\section{Power-law escape decay in a two-input model}

\subsection{General statement}

Let a fault be detected by one random pattern with probability $p$, its detectability. Patterns are independent and $p$ stays the same from pattern to pattern, so the fault escapes $N$ patterns with probability $(1-p)^N$. Let $p$ follow a beta distribution with parameters $u,w>0$ and density $p^{u-1}(1-p)^{w-1}/B(u,w)$, where $B(u,w)=\Gamma(u)\Gamma(w)/\Gamma(u+w)$. The expected uncovered fraction of faults is then
\begin{equation}
q_N=\frac{B(u,w+N)}{B(u,w)}
=\frac{\Gamma(u+w)}{\Gamma(w)}\,\frac{\Gamma(N+w)}{\Gamma(N+u+w)} .
\label{eq:qgen}
\end{equation}
For fixed $a$, Stirling's formula gives
\begin{equation}
\ln\Gamma(N+a)=\left(N+a-\tfrac12\right)\ln N-N+\tfrac12\ln 2\pi
+\frac{6a^2-6a+1}{12N}+O(N^{-2}).
\end{equation}
Subtracting the case $a=u+w$ from the case $a=w$ and exponentiating yields
\begin{equation}
q_N=\frac{\Gamma(u+w)}{\Gamma(w)}\,N^{-u}
\left[1-\frac{u(u+2w-1)}{2N}+O(N^{-2})\right].
\label{eq:qasym}
\end{equation}

Let the number of faults on a chip be Poisson distributed with mean $\lambda$. The yield $Y$ is the fraction of fault-free chips, so $Y=e^{-\lambda}$ and $\lambda=-\ln Y$. Detectabilities and detection events of different faults are independent, a chip is rejected when at least one fault is detected, and every fault-free chip passes. The pass probability is
\begin{equation}
P_N=\sum_{k=0}^{\infty}e^{-\lambda}\frac{\lambda^k}{k!}\,q_N^{\,k}
=e^{-\lambda(1-q_N)} .
\label{eq:pass}
\end{equation}
The defect level $D_N$ is the probability that a passing chip is faulty:
\begin{equation}
D_N=1-\frac{Y}{P_N}=1-e^{-\lambda q_N}=1-Y^{q_N}.
\label{eq:dl}
\end{equation}
Since $x-x^2/2\le 1-e^{-x}\le x$ for $x\ge0$, at fixed $0<Y<1$ the leading form is
\begin{equation}
D_N\sim-\ln(Y)\,\frac{\Gamma(u+w)}{\Gamma(w)}\,N^{-u},
\qquad N\to\infty .
\label{eq:dlasym}
\end{equation}

\subsection{The smallest model}

A finite set of detectabilities $p_i$ with fractions $f_i$ gives $q_N=\sum_i f_i(1-p_i)^N$. If all $p_i$ are positive, this sum is bounded by $(1-p_{\min})^N$; a class with $p_i=0$ leaves a constant. Neither case gives a power $N^{-u}$ with $u>0$. A finite set of detectabilities is therefore not enough; one continuous variable suffices.

Consider a model network switch chip under weighted-random test. Each fault is an output stuck at 0 on a two-input AND gate. In every pattern the two inputs of the gate are independently 1 with the same probability $\theta$, the weight, and the gate output is observed directly. The fault is detected when both inputs are 1, so
\begin{equation}
p=\theta^2 .
\end{equation}
The weight of each faulty gate is drawn once, uniformly from $(0,1)$, and kept for all patterns. Different faulty gates have independent weights and independent inputs. The probability that $p\le s$ is $\sqrt{s}$, so the density of $p$ is $\tfrac12 p^{-1/2}$. This is the beta density with $u=\tfrac12$ and $w=1$.

With one input instead of two, $p=\theta$ and $q_N=1/(N+1)$, for which both the exponent $u$ and the factor $\Gamma(u+w)/\Gamma(w)$ equal 1. Two inputs are the smallest number in this family of AND gates that makes both differ from 1.

\subsection{Closed solution}

The uncovered fraction is
\begin{equation}
q_N=\int_0^1(1-\theta^2)^N\,d\theta .
\end{equation}
Integration by parts gives $q_N=2N\int_0^1\theta^2(1-\theta^2)^{N-1}d\theta=2N(q_{N-1}-q_N)$. Hence
\begin{equation}
q_N=\frac{2N}{2N+1}\,q_{N-1},\qquad q_0=1,
\label{eq:rec}
\end{equation}
and the product of these factors is
\begin{equation}
q_N=\frac{4^N(N!)^2}{(2N+1)!}
=\frac{\sqrt\pi}{2}\,\frac{\Gamma(N+1)}{\Gamma(N+\tfrac32)} .
\label{eq:qmodel}
\end{equation}
The first values are $q_1=2/3$ and $q_2=8/15$. Equation~\eqref{eq:qmodel} is Eq.~\eqref{eq:qgen} at $u=\tfrac12$, $w=1$, and Eq.~\eqref{eq:qasym} becomes
\begin{equation}
q_N=\frac{\sqrt\pi}{2\sqrt N}\left[1-\frac{3}{8N}+O(N^{-2})\right].
\label{eq:qmodelasym}
\end{equation}

The recursion also shows why the decay is slow. The mean detectability of the faults that survive $N$ patterns is $1-q_{N+1}/q_N=1/(2N+3)$. Each pattern removes the more detectable faults preferentially, and the expected fraction removed by the next pattern falls as $1/(2N)$.

\subsection{Numbers and comparison}

Take an assumed yield $Y=0.8$, which gives $\lambda=0.223$ faults per chip. The table compares the closed results, Eqs.~\eqref{eq:qmodel} and \eqref{eq:dl}, with the leading forms $q_N^{\mathrm{as}}=\sqrt\pi/(2\sqrt N)$ and $D_N^{\mathrm{as}}=\lambda q_N^{\mathrm{as}}$.

\begin{center}
\begin{tabular}{rccccc}
\hline
$N$ & $q_N$ & $q_N^{\mathrm{as}}$ & $q_N/q_N^{\mathrm{as}}$ & $D_N$ (\%) & $D_N^{\mathrm{as}}$ (\%)\\
\hline
10 & 0.2703 & 0.2802 & 0.96436 & 5.85 & 6.25\\
100 & 0.08829 & 0.08862 & 0.99627 & 1.95 & 1.98\\
1000 & 0.02801 & 0.02802 & 0.99963 & 0.623 & 0.625\\
\hline
\end{tabular}
\end{center}

In every row the leading forms lie above the closed results. The two corrections have different orders. Expanding Eq.~\eqref{eq:dl} with Eq.~\eqref{eq:qmodelasym} gives
\begin{equation}
D_N=\frac{\lambda\sqrt\pi}{2\sqrt N}-\frac{\pi\lambda^2}{8N}+O(N^{-3/2}).
\label{eq:dlcorr}
\end{equation}
The relative correction to $q_N$ is of order $N^{-1}$, while that to $D_N$ is of order $N^{-1/2}$. The latter comes from the second-order term of the exponential in Eq.~\eqref{eq:dl}.

How quickly does each leading form become accurate as the test gets longer? The plot shows the relative shortfalls $1-q_N/q_N^{\mathrm{as}}$ and $1-D_N/D_N^{\mathrm{as}}$ against $N$ at fixed yield $Y=0.8$, with the closed results continued between integer $N$ by the gamma functions. The two curves start close together and then separate, and at $N=1000$ the shortfall is 0.037\,\% for $q_N$ but still 0.35\,\% for $D_N$.

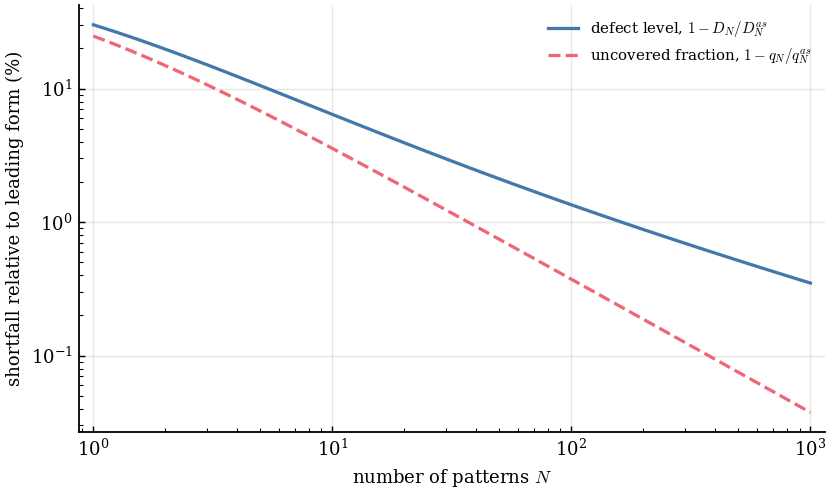

For a target defect level $D$, inversion of the leading form gives
\begin{equation}
N^{\mathrm{as}}=\frac{\pi\lambda^2}{4D^2} .
\end{equation}
At this order, halving the defect level takes four times as many patterns. For $D=0.5\,\%$ the leading form gives $N^{\mathrm{as}}=1564$. The smallest integer $N$ for which the closed result satisfies $D_N\le D$ is 1556.

\subsection{The second beta parameter}

The same gate also tests the dependence on $w$. Select the faults that have escaped $r$ earlier patterns, with $r$ a non-negative integer. By Bayes' theorem their weights have density $(1-\theta^2)^r/q_r$, so their detectabilities follow the beta distribution with $u=\tfrac12$ and $w=r+1$. The fraction of them that also escapes $N$ further patterns is
\begin{equation}
q_{N|r}=\frac{q_{N+r}}{q_r}
=\frac{\Gamma(r+\tfrac32)}{\Gamma(r+1)}\,
\frac{\Gamma(N+r+1)}{\Gamma(N+r+\tfrac32)}
\sim\frac{\Gamma(r+\tfrac32)}{\Gamma(r+1)}\,N^{-1/2}.
\label{eq:screen}
\end{equation}
The coefficient of $N^{-1/2}$ is $\Gamma(u+w)/\Gamma(w)$, as the general statement requires. For $r=1$ it equals $3\sqrt\pi/4=1.329$, against $\sqrt\pi/2=0.8862$ for $r=0$. At $N=100$ and $r=1$ the closed fraction is 0.1318 and its leading form is 0.1329.

Earlier patterns thus change the prefactor and leave the exponent at $\tfrac12$. The yield that enters Eq.~\eqref{eq:dl} must then be that of the chips which passed the first $r$ patterns, $Y_r=Y^{q_r}$. The defect level after the further patterns is
\begin{equation}
1-Y_r^{\,q_{N|r}}=1-Y^{q_{N+r}},
\end{equation}
the same as after one uninterrupted test of $N+r$ patterns.